\section*{Margin comments on the mean first-passage curve}

Let $n$ be the number of atoms in the largest crystalline cluster of an undercooled melt of volume $V$, and let $\tau(n)$ be the mean time at which a run started in the liquid first reaches $n$. For a high parabolic barrier with its top at $n^*$ and a locally constant attachment rate,
\begin{equation}
\tau(n)=\frac{1}{2JV}\Bigl[1+\operatorname{erf}\bigl(\sqrt{\pi}\,Z(n-n^*)\bigr)\Bigr],
\label{eq:mfpt}
\end{equation}
where $J$ is the nucleation rate per volume and $Z$ the Zeldovich factor. With $G(n)$ the free energy and $\beta=1/k_BT$, the convention is $Z^2=\beta|G''(n^*)|/2\pi$.

\paragraph{The problem.} The following readings are made up for this exercise, in the form that molecular dynamics of a model antimony melt at fixed deep undercooling would yield them. The cubic cell has an edge of 6 nm, and each $\tau_i$ is the mean over $M=$ 400 independent runs.

\begin{center}
\begin{tabular}{lccccc}
$i$ & 1 & 2 & 3 & 4 & 5\\
$n_i$ & 15 & 21 & 27 & 33 & 70\\
$\tau_i$ (ns) & 0.337 & 0.741 & 1.22 & 1.63 & 2.08
\end{tabular}
\end{center}

Find $J$, $Z$ and $n^*$ with their standard errors. The volume is taken as free of error, and rounding of the readings is left out of the error budget.

\paragraph{At ``high barrier'': where the error function comes from.} Treat $n$ as a continuous Markov coordinate with diffusivity $D$, equal to the attachment rate at the top. The mean time $T(m)$ to reach $n$ from $m$ obeys $e^{\beta G}(D\,e^{-\beta G}T')'=-1$, with a reflecting end at small size and $T(n)=0$. Two integrations from a start $n_0$ in the liquid well give
\begin{equation}
\tau(n)=\int_{n_0}^{n}\!dy\,\frac{e^{\beta G(y)}}{D(y)}\int^{y}\!dz\,e^{-\beta G(z)} .
\label{eq:double}
\end{equation}
The outer integrand is concentrated near the top. There the inner integral equals the well integral $Q$ to leading order, and $\beta G(y)=\beta G^*-\pi Z^2(y-n^*)^2$, with $G^*=G(n^*)$. The lower limit may then be moved to $-\infty$:
\begin{equation}
\tau(n)=\frac{Q\,e^{\beta G^*}}{2DZ}\Bigl[1+\operatorname{erf}\bigl(\sqrt{\pi}\,Z(n-n^*)\bigr)\Bigr].
\label{eq:kramers}
\end{equation}
The time of downhill growth beyond the top is dropped in this step. It is a premise that this time is small against $\tau$ at all five sizes.

\paragraph{At ``$2JV$'': which time is the nucleation time.} Nuclei form independently at the rate $JV$, so the mean wait for the first one that does not fall back is $1/JV$. This is the plateau of $\tau(n)$. Comparison with \eqref{eq:kramers} gives $1/JV=Qe^{\beta G^*}/(DZ)$. The curve therefore fixes $Qe^{\beta G^*}/D$, but neither $D$ nor $G^*$ separately.

\paragraph{At ``mean time'': the readings share their runs.} Assume that the liquid relaxes in a time short against every $\tau_i$. The first-passage time $T_i$ to $n_i$ is then exponentially distributed, with variance $\tau_i^2$. For $n_i<n_j$ a run must pass $n_i$ before $n_j$, so $T_j=T_i+\Delta$. By the Markov property $\Delta$ is independent of $T_i$. Hence the means over $M$ runs have
\begin{equation}
\operatorname{Cov}(\tau_i,\tau_j)=\frac{\tau_i^2}{M},\qquad i\le j .
\label{eq:cov}
\end{equation}
The same independence gives the law of $\Delta$:
\begin{equation}
\langle e^{-s\Delta}\rangle=\frac{1+s\tau_i}{1+s\tau_j}
=\frac{\tau_i}{\tau_j}+\Bigl(1-\frac{\tau_i}{\tau_j}\Bigr)\frac{1}{1+s\tau_j}.
\end{equation}
With probability $\tau_i/\tau_j$ the cluster goes on at once, on the scale of $\tau_j$; otherwise it returns to the liquid and starts afresh. If $n_j$ lies on the plateau, $\tau_i/\tau_j$ is the probability that a cluster of size $n_i$ grows without falling back. At $n^*$ it is $1/2$.

\paragraph{At ``fit'': a straight line.} Take $\tau_5$ as the plateau, to be checked below, and set $r_i=\tau_i/\tau_5$ for $i=1,\dots,4$. Define $x_i$ by $\operatorname{erf}x_i=2r_i-1$. Then \eqref{eq:mfpt} becomes
\begin{equation}
x_i=a+b\,n_i,\qquad b=\sqrt{\pi}\,Z,\qquad a=-b\,n^* .
\label{eq:line}
\end{equation}
Write $\varepsilon_i=\delta\tau_i/\tau_i$. By \eqref{eq:cov}, $\langle\varepsilon_i\varepsilon_j\rangle=r_i/(r_jM)$ for $i\le j$, with $r_5=1$. Since $\delta r_i=r_i(\varepsilon_i-\varepsilon_5)$ to first order,
\begin{equation}
\langle\delta r_i\,\delta r_j\rangle
=\frac{r_ir_j}{M}\Bigl(\frac{r_i}{r_j}-r_i-r_j+1\Bigr)
=\frac{r_i(r_i+r_j)(1-r_j)}{M},\qquad i\le j .
\end{equation}
From $dr/dx=e^{-x^2}/\sqrt{\pi}$ follows $\delta x_i=\sqrt{\pi}\,e^{x_i^2}\delta r_i$, so the covariance matrix of the $x_i$ is
\begin{equation}
\Sigma_{ij}=\pi\,e^{x_i^2+x_j^2}\,\langle\delta r_i\,\delta r_j\rangle .
\end{equation}
Evaluated at the measured ratios, this gives

\begin{center}
\begin{tabular}{lcccc}
$i$ & 1 & 2 & 3 & 4\\
$r_i$ & 0.162 & 0.356 & 0.587 & 0.784\\
$x_i$ & −0.697 & −0.261 & 0.155 & 0.555\\
$\sqrt{\Sigma_{ii}}$ & 0.030 & 0.038 & 0.048 & 0.062
\end{tabular}
\end{center}

Let $A$ be the matrix with rows $(1,n_i)$. Minimising $\chi^2=(x-A\theta)^{T}\Sigma^{-1}(x-A\theta)$ over $\theta=(a,b)^T$ gives
\begin{equation}
\theta=PA^{T}\Sigma^{-1}x,\qquad P=(A^{T}\Sigma^{-1}A)^{-1},
\end{equation}
and $P$ is the covariance matrix of $(a,b)$. The result is $a=$ −1.75 and $b=$ 0.0704.

\paragraph{At ``$Z$ and $n^*$'': carrying the errors through.} From $Z=b/\sqrt{\pi}$ and $n^*=-a/b$,
\begin{equation}
\delta Z=\frac{\delta b}{\sqrt{\pi}},\qquad
\delta n^*=-\frac{\delta a+n^*\delta b}{b},
\end{equation}
so the variances, with $P$ indexed by $a$ and $b$, are
\begin{equation}
\sigma_Z^2=\frac{P_{bb}}{\pi},\qquad
\sigma_{n^*}^2=\frac{P_{aa}+2n^*P_{ab}+n^{*2}P_{bb}}{b^2}.
\end{equation}
The rate follows from the plateau alone, $J=1/(V\tau_5)$, with relative standard error $1/\sqrt{M}$.

\paragraph{The answer.}
\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Standard error\\
$J$ ($\mathrm{ns^{-1}\,nm^{-3}}$) & 0.00223 & 1.1 × 10⁻⁴\\
$Z$ & 0.0397 & 0.0017\\
$n^*$ (atoms) & 24.9 & 0.53
\end{tabular}
\end{center}

If the off-diagonal elements of $\Sigma$ were deleted, the same formulas would assign $n^*$ a standard error of 0.35 atoms. For these readings, treating the points as independent thus understates the error.

\paragraph{At ``plateau'': closing the loop.} The fitted curve at $n_5$ falls short of its limit by the fraction $\tfrac12\operatorname{erfc}[b(n_5-n^*)]$, which is less than a thousandth. This supports the use of $\tau_5$ as $1/JV$ within the model.

How closely does the fitted curve follow the readings, and has it levelled off by $n_5$? The plot shows \eqref{eq:mfpt} with $Z=$ 0.0397, $n^*=$ 24.9 and the plateau $1/JV=\tau_5$ held at 2.08 ns, together with the five readings. The four readings on the rise lie close to the curve, which passes half the plateau at $n^*$ and is flat well before $n_5$, where the fifth reading sets its height.

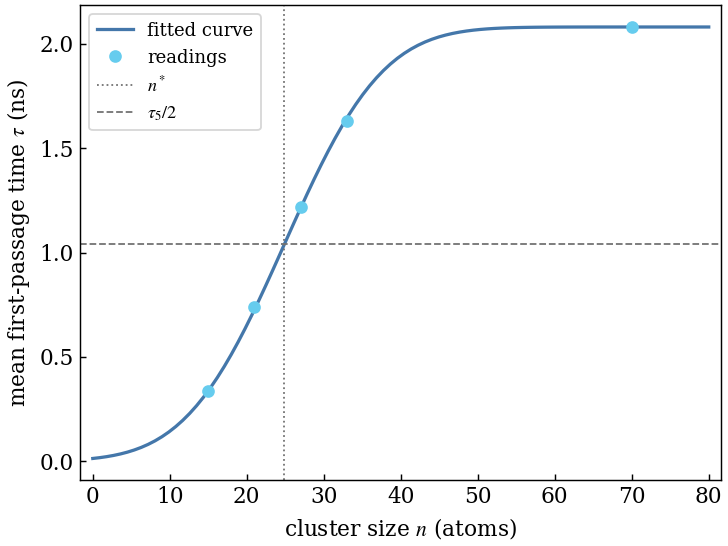

\paragraph{At ``parabolic'': a test of shape.} Four ratios and two line parameters leave two degrees of freedom, so the expected $\chi^2$ is 2 under the stated premises. The fit gives $\chi^2=$ 0.43, below that expectation, so the readings give no ground to reject the straight line.

\paragraph{At ``Zeldovich factor'': what $Z$ measures.} The parabola lies $k_BT$ below its top at $|n-n^*|=1/(\sqrt{\pi}Z)=1/b$. Here this distance is 14.2 atoms, with standard error $\sigma_b/b^2=$ 0.62 atoms, where $\sigma_b^2=P_{bb}$. The fit thus determines the curvature of the barrier at its top, while its height remains bound up with $Q$ and $D$.